# The station that is on no floor plan: a re-entrant line with two priorities

**Lecturer:** Lots pass through four steps in the order 1, 2, 3, 4. Tool A, a lithography tool, does steps 1 and 4. Tool B, an etch tool, does steps 2 and 3. Step $k$ takes a fixed tool time $m_k>0$ per lot, and each tool works on one lot at a time. New lots join step 1 at times $0, 1/r, 2/r,\dots$, so $r$ is the start rate. Step 4 has priority over step 1 at A, and step 2 has priority over step 3 at B. The claim is that stability requires three conditions:

$$r(m_1+m_4)<1,\qquad r(m_2+m_3)<1,\qquad r(m_2+m_4)<1 .$$

**Student:** The first two are the loads of A and B. The third adds times from two different tools. Those tools can run in parallel, so why should their times add?

**Lecturer:** They add if the priority rule prevents steps 2 and 4 from running at the same time. That has to be proved, and the proof needs a precise rule.

## The rule

**Lecturer:** A lot is "at step $k$" from its arrival there until its hand-over to the next step, or out of the line after step 4. A step is "occupied" if at least one lot is at it. The rule has three parts.

1. A works on step 1 only while step 4 is unoccupied, and B works on step 3 only while step 2 is unoccupied. A lot of higher priority interrupts the work of lower priority at once, and interrupted work is kept.
2. A lot is handed over from step 1 only while step 4 is unoccupied, and from step 3 only while step 2 is unoccupied.
3. Hand-overs take no time and are carried out one after another. If both tools finish at the same instant, A's hand-over comes first.

**Student:** Part 2 looks redundant. If B works on step 3 only while step 2 is unoccupied, the lot finishes while step 2 is unoccupied.

**Lecturer:** Consider a tie. A finishes a lot of step 1 at the instant when B finishes a lot of step 3. By part 3, A's lot enters step 2 first. Without part 2, B's lot would then enter step 4, and steps 2 and 4 would both be occupied. With part 2, B's lot stays at step 3 with no work left, and it moves on when step 2 is next unoccupied.

## Steps 2 and 4 exclude each other

**Lecturer:** Suppose that at time 0 steps 2 and 4 are not both occupied. Then they are never both occupied afterwards.

**Student:** Prove it without an appeal to typical behaviour.

**Lecturer:** Assume the contrary and look at the first hand-over after which both are occupied. Hand-overs come one at a time, so this one put a lot into one of the two steps while the other was already occupied. There are two cases.

- The lot entered step 2 while step 4 was occupied. Lots enter step 2 from step 1, and part 2 forbids a hand-over from step 1 while step 4 is occupied.
- The lot entered step 4 while step 2 was occupied. Lots enter step 4 from step 3, and part 2 forbids a hand-over from step 3 while step 2 is occupied.

Both cases contradict the rule, so no such hand-over exists.

**Student:** So an occupied step 4 cuts off the supply of step 2, and an occupied step 2 cuts off the supply of step 4.

**Lecturer:** Yes, and this turns into a statement about time. Let $T_k(t)$ be the tool time spent on step $k$ during $[0,t]$. Work on a step requires a lot at that step, so at each instant at most one of steps 2 and 4 is being worked on. Hence

$$T_2(t)+T_4(t)\le t .$$

A single tool that did both steps would obey the same inequality. Steps 2 and 4 therefore form a *virtual station*.

## From shared time to a growing line

**Student:** An inequality for busy times is not yet a queue. Where do the lots come in?

**Lecturer:** Start with $n$ lots at step 1 and none elsewhere. Let $D(t)$ be the number of lots that have left the line by time $t$. Each of them began at step 1, so each has received its full $m_2$ and its full $m_4$ since time 0. The tool time spent on steps 2 and 4 covers at least these lots:

$$(m_2+m_4)\,D(t)\le T_2(t)+T_4(t)\le t
\quad\Longrightarrow\quad D(t)\le\frac{t}{m_2+m_4}.$$

The number of releases in $[0,t]$ is $\lfloor rt\rfloor+1$, which is at least $rt$. The number of lots in the line is the starting number plus releases minus departures:

$$N(t)\ \ge\ n+\left(r-\frac{1}{m_2+m_4}\right)t. \tag{1}$$

If $r(m_2+m_4)>1$, the bracket is positive and the line grows without bound, even from $n=0$.

**Student:** That excludes $r(m_2+m_4)>1$. Your claim has a strict inequality, so it must exclude equality too. At equality the bracket in (1) is zero and nothing grows.

**Lecturer:** Then the meaning of "stable" decides, so here is the definition. The line is stable if there is a number $K$ such that, for every $n$, the line started with $n$ lots at step 1 and none elsewhere has at most $K$ lots at some later time. A stable line works off any such backlog down to a common level.

At equality, (1) reads $N(t)\ge n$ for all $t$. Choose $n>K$, and the count never comes down to $K$. Since this works for each candidate $K$, the line is not stable. Stability therefore requires $r(m_2+m_4)<1$.

**Student:** And the two ordinary conditions?

**Lecturer:** The same argument gives them. Tool A does one thing at a time, so $T_1(t)+T_4(t)\le t$. Each departed lot has used $m_1+m_4$ of A's time, so $D(t)\le t/(m_1+m_4)$, and stability requires $r(m_1+m_4)<1$. Tool B gives $r(m_2+m_3)<1$ in the same way. The three conditions differ in one respect: for A and B the shared time comes from the hardware, and for steps 2 and 4 it comes from the dispatch rule.

**Student:** You chose a convenient start. Suppose steps 2 and 4 are both occupied at time 0. Then both tools work in parallel on the two priority steps, and your exclusion fails.

**Lecturer:** It fails for a limited time. While both are occupied, part 2 blocks the hand-overs out of steps 1 and 3, so neither step 2 nor step 4 receives a lot. With $n_2$ and $n_4$ lots there at the start, one of the two steps is unoccupied after a time $\theta\le\min(n_2m_2,\;n_4m_4)$. From then on the exclusion holds, so

$$T_2(t)+T_4(t)\le t+\theta .$$

Let $n_0$ be the total number of lots in the line at time 0. At most $n_0$ of the departures are lots from the start, and each of the others has used the full $m_2+m_4$. This gives $D(t)\le n_0+(t+\theta)/(m_2+m_4)$, and hence

$$N(t)\ge\left(r-\frac1{m_2+m_4}\right)t-\frac{\theta}{m_2+m_4}.$$

For $r(m_2+m_4)>1$ the right-hand side still grows without bound. No starting state rescues the line.

## Is capacity missing, or is the rule at fault?

**Student:** Perhaps the line could not carry this start rate under any rule. Then the priorities would be innocent.

**Lecturer:** A timetable settles that. Let $\tau=1/r$ and assume $m_1+m_4\le\tau$ and $m_2+m_3<\tau$. Number the lots $k=0,1,2,\dots$ by release, begin with an empty line, and drop the priority rule. In the period that begins at $k\tau$, do the following.

| Tool | Work | Begins | Ends |
|---|---|---|---|
| A | step 1 of lot $k$ | $k\tau$ | $k\tau+m_1$ |
| A | step 4 of lot $k-1$ | $k\tau+m_1$ | $k\tau+m_1+m_4$ |
| B | step 2 of lot $k$ | $k\tau+m_1$ | $k\tau+m_1+m_2$ |
| B | step 3 of lot $k$ | $k\tau+m_1+m_2$ | $k\tau+m_1+m_2+m_3$ |

For $k=0$ there is no earlier lot, and A skips its second task.

**Student:** Check that no tool is booked twice and that no lot is needed before it arrives.

**Lecturer:** A's two tasks take $m_1+m_4\le\tau$, so they end before A's next period begins or just as it begins. B's two tasks take $m_2+m_3<\tau$, and B's next period begins $\tau$ after the present one, so they fit as well. Lot $k$ finishes step 3 at $k\tau+m_1+m_2+m_3$, which is earlier than $(k+1)\tau+m_1$, when its step 4 begins. The timetable is feasible.

Lot $k$ leaves at $(k+1)\tau+m_1+m_4\le(k+2)\tau$, no later than the release of lot $k+2$. With a departure counted before a release at the same instant, the line never holds more than two lots. The value of $r(m_2+m_4)$ did not enter.

**Student:** Then the timetable must break the priority rule somewhere, or it would contradict (1).

**Lecturer:** It does so at A. Lot $k-1$ reaches step 4 before $k\tau+m_1$, while A is either still on step 1 of lot $k$ or about to do that step. A completes step 1 although step 4 is occupied. The reward is that steps 2 and 4 begin together at $k\tau+m_1$ and run in parallel, which the priority rule forbids.

## How the backlog moves

**Student:** The bound tells me that lots pile up. I would like to see where they are, and why the tools do not catch up.

**Lecturer:** For that I use a fluid model, with these premises.

- Lots are divisible, and they are released continuously at rate $r$.
- A tool that gives all its time to step $k$ processes it at rate $1/m_k$ when material is waiting.
- The priorities are as before, both tool loads are below one, and $m_1<m_2$ and $m_3<m_4$.
- When step 2 runs empty with material waiting at step 3, the first material from step 3 reaches step 4 before more material from step 1 reaches step 2.

Start with an amount $x$ at step 1 and nothing elsewhere.

**First phase: step 2 is occupied.** A feeds step 2 at rate $1/m_1$, which exceeds $1/m_2$, so a queue forms there and step 3 is shut. The queue at step 1 changes at rate $r-1/m_1$ and is gone at

$$t_1=\frac{x\,m_1}{1-rm_1}.$$

After that, A passes new starts on at rate $r$. Step 2 runs empty when its output $t/m_2$ equals everything that has come, $x+rt$:

$$t_2=\frac{x\,m_2}{1-rm_2}.$$

**Student:** That assumes $t_1<t_2$, and that $t_2$ is positive.

**Lecturer:** From $r(m_2+m_3)<1$ follows $rm_2<1$, so $t_2>0$. The function $m/(1-rm)$ increases with $m$ for $rm<1$, and $m_1<m_2$, so $t_1<t_2$. At $t_2$ all material is at step 3, and its amount is

$$y=x+rt_2=\frac{x}{1-rm_2}.$$

**Second phase: step 4 is occupied.** B feeds step 4 at rate $1/m_3$, which exceeds $1/m_4$, so a queue forms there and step 1 is shut. Nothing new reaches steps 2 and 3. Step 4 has to process the amount $y$, which takes $y\,m_4$. Meanwhile new starts collect at step 1. At the end they are the sole content of the line:

$$x'=r\,m_4\,y=g\,x,\qquad g=\frac{rm_4}{1-rm_2}. \tag{2}$$

The state has its initial form again, with $x$ replaced by $gx$.

**Student:** And $g>1$ means $rm_4>1-rm_2$, which is $r(m_2+m_4)>1$. The fluid gives the same threshold.

**Lecturer:** It gives the same growth rate too. The cycle lasts $t_2+ym_4$, and $t_2=y\,m_2$, so its length is

$$T=y\,(m_2+m_4).$$

The mean growth rate over the cycle is

$$\frac{x'-x}{T}=\frac{rm_4y-(1-rm_2)y}{y(m_2+m_4)}=r-\frac{1}{m_2+m_4}.$$

This is the slope in (1). In the first phase step 2 is in work all the time, and in the second phase step 4 is. The virtual station never rests in this cycle.

**Student:** But the real tools must rest. Otherwise a load below one would win in the end.

**Lecturer:** Count A's work. In one cycle the amount $y$ passes step 1 and the same amount passes step 4, so A is busy for $y(m_1+m_4)$ out of $y(m_2+m_4)$. The busy fractions are

$$f_A=\frac{m_1+m_4}{m_2+m_4},\qquad f_B=\frac{m_2+m_3}{m_2+m_4}. \tag{3}$$

Both are below one because $m_1<m_2$ and $m_3<m_4$. A idles late in the first phase, when step 1 has no backlog and the material is held at B. B idles late in the second phase, when the material is held at A. Each tool is starved by the other in turn.

**Student:** What does the cycle do below the threshold, with $r(m_2+m_4)<1$?

**Lecturer:** Then $g<1$, and the cycles shrink geometrically. Their total length is

$$\sum_{j=0}^{\infty}g^j\,\frac{x(m_2+m_4)}{1-rm_2}=\frac{x(m_2+m_4)}{1-r(m_2+m_4)} .$$

A single station with process time $m_2+m_4$ per lot would need this same time to drain $x$, since its queue falls at rate $1/(m_2+m_4)-r$. This covers starts with all material at step 1. It does not prove that the three conditions suffice for every start.

## The lithography and etch pair in numbers

**Student:** Now take a case in which a planner would see nothing wrong.

**Lecturer:** Times are in hours and rates in lots per hour. The model line has $m_2=0.6$ h, $m_4=0.6$ h and $r=1$ lot per hour. For the short steps I assume $m_1=0.1$ h and $m_3=0.1$ h. The loads are

$$r(m_1+m_4)=0.700,\qquad r(m_2+m_3)=0.700,\qquad r(m_2+m_4)=1.20.$$

**Student:** Both tools are loaded below one, and the virtual station is loaded above one.

**Lecturer:** So the line is unstable. By (1) it gains at least 0.167 lots per hour on average from an empty start. After 168 h it holds at least 28.0 lots. Under the timetable, the same tools at the same start rate never hold more than two.

For the fluid cycle, (2) gives $g=1.50$. With a chosen starting backlog of 40 lots at step 1, three cycles run as follows.

| Cycle | Backlog at start (lots) | Peak content $y$ (lots) | Length $T$ (h) | Backlog at end (lots) |
|---|---|---|---|---|
| 1 | 40 | 100.0 | 120.0 | 60.0 |
| 2 | 60.0 | 150.0 | 180.0 | 90.0 |
| 3 | 90.0 | 225.0 | 270.0 | 135.0 |

**Student:** Why is $y$ the peak?

**Lecturer:** Nothing leaves in the first phase, so the content rises from $x$ to $y$. In the second phase it changes at rate $r-1/m_4$, which is negative because $rm_4<1$.

**Student:** And how busy do the tools look while this goes on?

**Lecturer:** By (3), A is busy for a fraction 0.583 of each cycle, and B for a fraction 0.583. Both fractions lie below the nominal loads, because the line delivers fewer lots than are started. The departure rate averaged over a cycle is $1/(m_2+m_4)=0.833$ lots per hour, against 1 started.

**Student:** So the tool reports show idle time while the backlog grows, and the load that explains it belongs to a pair of steps on two different tools.

**Lecturer:** With these process times and this priority rule, stability requires a start rate below 0.833 lots per hour.

The start rate $r$ is varied in the plot of the backlog factor $g$ from (2), with $m_1=0.1$ h, $m_2=0.6$ h, $m_3=0.1$ h and $m_4=0.6$ h held fixed. The curve crosses $g=1$ at 0.833 lots per hour: to the left each fluid cycle ends with a smaller backlog than it began with, and to the right with a larger one. Both tool loads stay below one over the whole range shown.

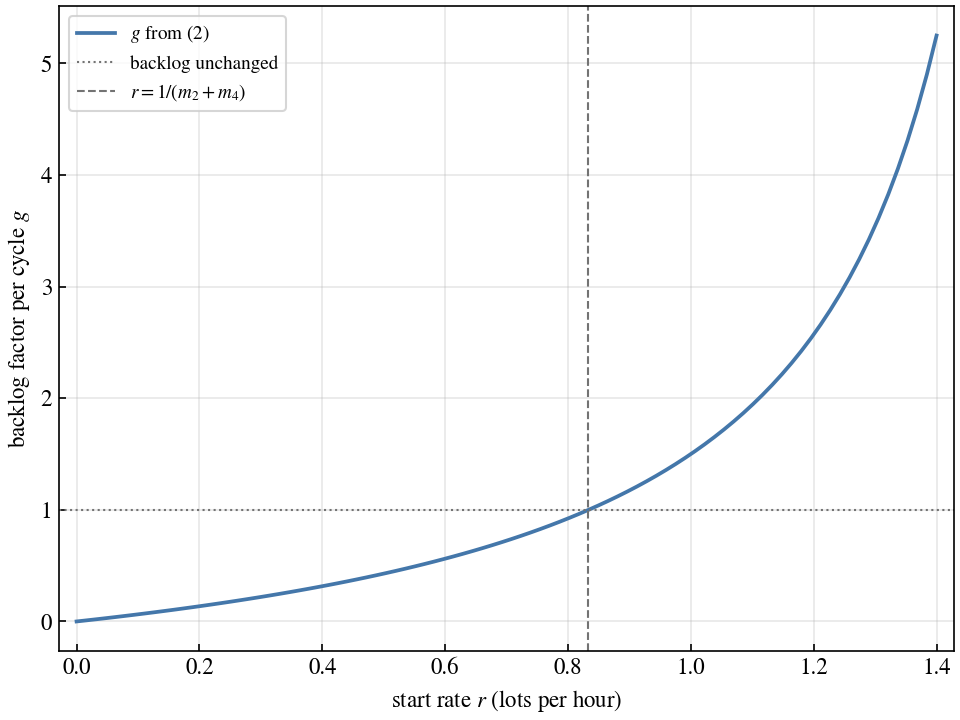

